\textbf{Lecturer:} Here is the problem. A flat copper cathode of height $H=30\ \mathrm{cm}$ stands vertically in a tall panel-plating tank with the agitation off. The bath far from the panel is at rest and holds $c_b=50\ \mathrm{mol\,m^{-3}}$ of Cu$^{2+}$, uniformly. An excess of inert electrolyte suppresses migration, and its concentration is taken as uniform, so that Cu$^{2+}$ alone sets the density differences. Copper deposition, with $n=2$ electrons per ion, carries all the current.

The model parameters are assumed and constant: diffusivity $D=600\ \mathrm{\mu m^2\,s^{-1}}$, kinematic viscosity $\nu=1.2\ \mathrm{mm^2\,s^{-1}}$, and densification coefficient $\alpha=(1/\rho_b)\,\partial\rho/\partial c=140\ \mathrm{cm^3\,mol^{-1}}$, where $\rho_b$ is the bulk density. Gravity is $g=9.81\ \mathrm{m\,s^{-2}}$. The flow is assumed laminar as long as $\mathrm{Gr\,Sc}$ stays below 10¹³, with
\begin{equation}
\mathrm{Gr}=\frac{g\alpha c_bH^3}{\nu^2},\qquad \mathrm{Sc}=\frac{\nu}{D}.
\end{equation}

(a) Derive the mean limiting current density for large $\mathrm{Sc}$. (b) Evaluate it, and find the local value at the top edge. (c) Find the mean value for a panel 40 cm tall in the same bath, and for the original panel with $c_b$ doubled.

\textbf{Student:} Nothing stirs the bath. Why isn't this pure diffusion, with a current that decays for ever?

\textbf{Lecturer:} Because the reaction changes the density. At the limiting current the concentration is zero on the cathode. Let $\phi=1-c/c_b$ be the depletion, so $\phi=1$ at the surface and $\phi=0$ in the bulk. The density is $\rho=\rho_b(1-\alpha c_b\phi)$. With $\alpha>0$ the depleted liquid is lighter and rises. Measure $x$ upward from the bottom edge and $y$ outward from the cathode, with velocities $u$ and $v$. Subtracting the hydrostatic pressure of the bulk leaves an upward force $g\alpha c_b\phi$ per unit mass.

\textbf{Student:} You are using a constant density everywhere else, though.

\textbf{Lecturer:} Yes, that is the Boussinesq premise, and here $\alpha c_b=0.0070$. The steady boundary-layer equations are then
\begin{equation}
u\,\phi_x+v\,\phi_y=D\,\phi_{yy},\qquad
u\,u_x+v\,u_y=\nu\,u_{yy}+g\alpha c_b\phi ,
\end{equation}
together with $u_x+v_y=0$. Subscripts $x$ and $y$ denote derivatives. The cathode is taken as impermeable and free of slip, so $u=v=0$ at $y=0$.

\textbf{Student:} The second equation is nonlinear. Where does the large Schmidt number help?

\textbf{Lecturer:} Let the concentration layer have thickness $\delta$. Balancing convection with diffusion gives $u\sim Dx/\delta^2$. Inertia is then of order $u^2/x\sim D^2x/\delta^4$, and the viscous term is of order $\nu u/\delta^2\sim\nu Dx/\delta^4$. Their ratio is $D/\nu=1/\mathrm{Sc}$. To leading order at large $\mathrm{Sc}$, viscosity balances buoyancy inside this layer:
\begin{equation}
\nu\,u_{yy}+g\alpha c_b\phi=0 .
\end{equation}

\textbf{Student:} Then I would set $u=0$ at the outer edge of the layer, since the bath is at rest.

\textbf{Lecturer:} The bath is at rest farther out. Beyond the concentration layer there is no buoyancy, and the moving liquid drags its neighbours along. In that outer region inertia balances viscosity, $u^2/x\sim\nu u/\Delta^2$, where $\Delta$ is its thickness. Inserting $u\sim Dx/\delta^2$ gives $\Delta\sim\delta\,\mathrm{Sc}^{1/2}$. The shear there is of order $u/\Delta$, which is smaller than the inner shear $u/\delta$ by a factor of order $\mathrm{Sc}^{-1/2}$. So the leading-order condition at the outer edge of the inner layer is $u_y\to0$, and $u$ itself may stay finite there.

\textbf{Student:} Fine. Two variables still remain.

\textbf{Lecturer:} They combine into one. Choose the thickness scale so that the two terms in the viscous balance have equal coefficients, and write $u=\psi_y$, $v=-\psi_x$:
\begin{equation}
\delta(x)=\left(\frac{\nu Dx}{g\alpha c_b}\right)^{1/4},\qquad
\eta=\frac{y}{\delta(x)},\qquad
\psi=\frac{Dx}{\delta(x)}\,f(\eta).
\end{equation}
Since $\delta\propto x^{1/4}$, differentiation gives
\begin{equation}
u=\frac{Dx}{\delta^2}f',\qquad
v=-\frac{D}{4\delta}\,(3f-\eta f'),\qquad
\phi_x=-\frac{\eta}{4x}\,\phi' ,
\end{equation}
where primes mean $d/d\eta$. In $u\phi_x+v\phi_y$ the two terms with $\eta f'\phi'$ cancel, and what remains is
\begin{equation}
f'''+\phi=0,\qquad \phi''+\tfrac34 f\phi'=0 .
\end{equation}
The conditions are $f(0)=f'(0)=0$, $f''(\infty)=0$, $\phi(0)=1$ and $\phi(\infty)=0$. Neither $x$ nor a material parameter survives, so $b=-\phi'(0)$ is a pure number.

\textbf{Student:} A pure number that you are about to quote from a table.

\textbf{Lecturer:} We shall compute it. Let $P(\eta)=\int_0^\eta f\,d\eta'$ and $W=e^{-3P/4}$. The second equation integrates to $-\phi'=bW$, and the drop of $\phi$ from one to zero fixes
\begin{equation}
b=\left[\int_0^\infty W(s)\,ds\right]^{-1}.
\end{equation}
Next, $f'''=-\phi$ with no shear at infinity gives
\begin{equation}
f''(t)=\int_t^\infty\phi(s)\,ds=b\int_t^\infty(s-t)\,W(s)\,ds .
\end{equation}
Because $P$, $P'$ and $P''$ vanish at the cathode and $P'''=f''$, three more integrations give
\begin{equation}
P(\eta)=\int_0^\eta\frac{(\eta-t)^2}{2}f''(t)\,dt
=b\int_0^\infty K(\eta,s)\,W(s)\,ds .
\end{equation}
Exchanging the order of integration yields the kernel
\begin{equation}
K(\eta,s)=\left\{
\begin{array}{ll}
s^2(6\eta^2-4\eta s+s^2)/24, & s\le\eta,\\[2pt]
\eta^3(4s-\eta)/24, & s\ge\eta .
\end{array}\right.
\end{equation}

\textbf{Student:} But $W$ depends on $P$. You have $P$ on both sides.

\textbf{Lecturer:} So we iterate. Start with $P=\eta^2(\eta+2)/16$, sampled at $\eta=0,\frac12,1,\ldots,6$, and do the integrals by the trapezoidal rule on these points. Each new $P$ is one third of the old one plus two thirds of the right-hand side. After eight passes, the right-hand side reproduces $P$ at $\eta=1$, $\frac52$ and $4$ to within one part in a thousand. At the cut-off $\eta=6$, $W$ has fallen to 2.0 × 10⁻⁵. The result is
\begin{equation}
b=-\phi'(0)=0.5028.
\end{equation}

\textbf{Student:} That shows that your sums agree with themselves. With points half a unit apart, why should I trust the integral?

\textbf{Lecturer:} Put the sampled $W$ into the kernel formula. That gives $P$ at every $\eta$, between the points as well. Integrating the resulting $W$ by adaptive quadrature from $0$ to $6$ gives $b=0.5027$, in agreement to within one part in a thousand.

Across the concentration layer the depletion $\phi$ falls from one towards zero, while the upward velocity rises from zero and levels off at a finite value. Both profiles are computed from the sampled $W$ and plotted against $\eta=y/\delta(x)$, with the velocity scaled as $f'=u\delta^2/(Dx)$. In these variables they hold at every height and for every set of material parameters within the model.

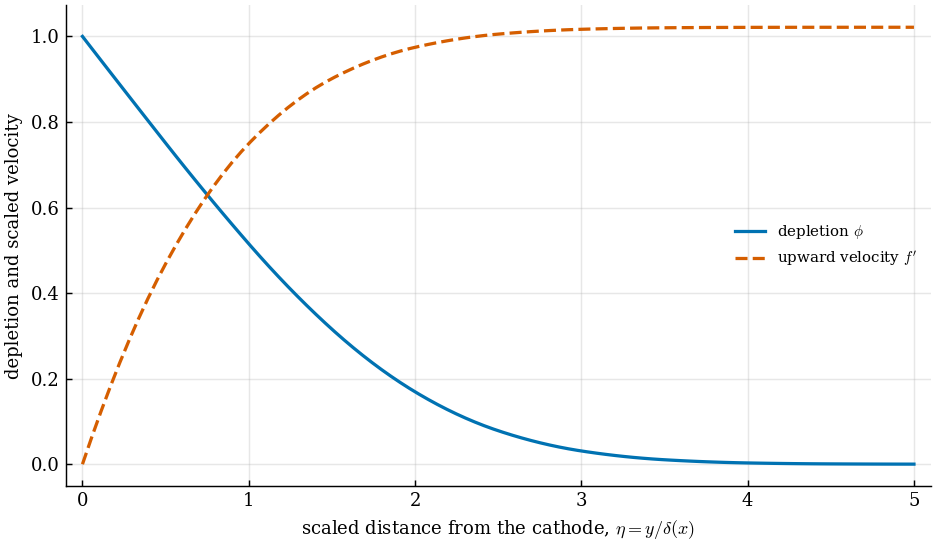

\textbf{Student:} I accept $b$. Now the current.

\textbf{Lecturer:} Count the cathodic current density as positive and let $F$ be the Faraday constant. Faraday's law and Fick's law at the surface give the local value
\begin{equation}
i(x)=nFD\,c_y\Big|_{y=0}=\frac{nFDc_b\,b}{\delta(x)} .
\end{equation}
It varies as $x^{-1/4}$, so its mean over the height is
\begin{equation}
\bar i=\frac1H\int_0^H i(x)\,dx=\frac43\,\frac{nFDc_b\,b}{\delta(H)} .
\end{equation}
The definition of $\delta$ gives $H/\delta(H)=(g\alpha c_bH^3/\nu D)^{1/4}=(\mathrm{Gr\,Sc})^{1/4}$. Define the mean Sherwood number by $\mathrm{Sh}=\bar iH/(nFDc_b)$. Then
\begin{equation}
\mathrm{Sh}=\tfrac43\,b\,(\mathrm{Gr\,Sc})^{1/4}=0.670\,(\mathrm{Gr\,Sc})^{1/4},
\end{equation}
\begin{equation}
\bar i=0.670\;nFD\,c_b^{5/4}\left(\frac{g\alpha}{\nu DH}\right)^{1/4}.
\end{equation}
That answers (a).

\textbf{Student:} The exponent looks wrong to me. A limiting current should be proportional to concentration.

\textbf{Lecturer:} It is, when the layer thickness is independent of concentration. Here one factor $c_b$ comes from the concentration drop across the layer. The extra $c_b^{1/4}$ comes from the buoyancy, because a richer bath drives a faster flow and $\delta\propto c_b^{-1/4}$. Now do (b), with units.

\textbf{Student:} First the dimensionless groups:
\begin{equation}
\mathrm{Gr}=\frac{(9.81\ \mathrm{m\,s^{-2}})(0.0070)(0.30\ \mathrm{m})^3}{(1.2\ \mathrm{mm^2\,s^{-1}})^2}=1.29 \times 10^{9},
\end{equation}
\begin{equation}
\mathrm{Sc}=\frac{1.2\ \mathrm{mm^2\,s^{-1}}}{600\ \mathrm{\mu m^2\,s^{-1}}}=2000,
\qquad \mathrm{Gr\,Sc}=2.58 \times 10^{12}.
\end{equation}
The product is below the assumed laminar ceiling. Its fourth root is 1267, so $\mathrm{Sh}=849$ and $\delta(H)=0.237\ \mathrm{mm}$. The mean limiting current density is
\begin{equation}
\bar i=\frac{2\,(96485\ \mathrm{C\,mol^{-1}})(600\ \mathrm{\mu m^2\,s^{-1}})(50\ \mathrm{mol\,m^{-3}})(849)}{0.30\ \mathrm{m}} ,
\end{equation}
\begin{equation}
\bar i=16.4\ \mathrm{A\,m^{-2}}=1.64\ \mathrm{mA\,cm^{-2}} .
\end{equation}

\textbf{Lecturer:} And at the top edge?

\textbf{Student:} The mean is $\frac43$ of the local value at $x=H$, so
\begin{equation}
i(H)=\tfrac34\,\bar i=1.23\ \mathrm{mA\,cm^{-2}} .
\end{equation}
But the formula makes $i$ infinite at $x=0$. Doesn't that ruin the mean?

\textbf{Lecturer:} The singularity $x^{-1/4}$ is integrable. The strip from $0$ to $\epsilon H$ contributes the fraction $\epsilon^{3/4}$ of the total current, which vanishes with $\epsilon$. The boundary-layer equations require $\delta\ll x$, and that premise fails as $x\to0$.

\textbf{Student:} For (c), the 40 cm panel has $\mathrm{Gr\,Sc}=6.10 \times 10^{12}$. Doubling $c_b$ on the original panel gives $\mathrm{Gr\,Sc}=5.15 \times 10^{12}$. Both are still below the ceiling. The scaling gives
\begin{equation}
\bar i_{\mathrm{tall}}=\bar i\left(\frac{30\ \mathrm{cm}}{40\ \mathrm{cm}}\right)^{1/4}=1.52\ \mathrm{mA\,cm^{-2}},
\end{equation}
\begin{equation}
\bar i_{\mathrm{rich}}=2^{5/4}\,\bar i=3.90\ \mathrm{mA\,cm^{-2}} .
\end{equation}
So a taller panel collects less current?

\textbf{Lecturer:} Less per unit area, because the added area lies under a thicker layer. The current per unit width is $\bar iH\propto H^{3/4}$, and it rises from 4.92 to 6.10 $\mathrm{A\,m^{-1}}$.

\textbf{Student:} Then the answers are 1.64 $\mathrm{mA\,cm^{-2}}$ on average and 1.23 $\mathrm{mA\,cm^{-2}}$ at the top edge, with 1.52 $\mathrm{mA\,cm^{-2}}$ for the taller panel and 3.90 $\mathrm{mA\,cm^{-2}}$ for the richer bath.

\textbf{Lecturer:} Yes, for the model with the assumed $D$, $\nu$ and $\alpha$. The premises are steady laminar flow, leading order in large $\mathrm{Sc}$, constant properties, no migration, and a density that varies linearly with the Cu$^{2+}$ concentration alone.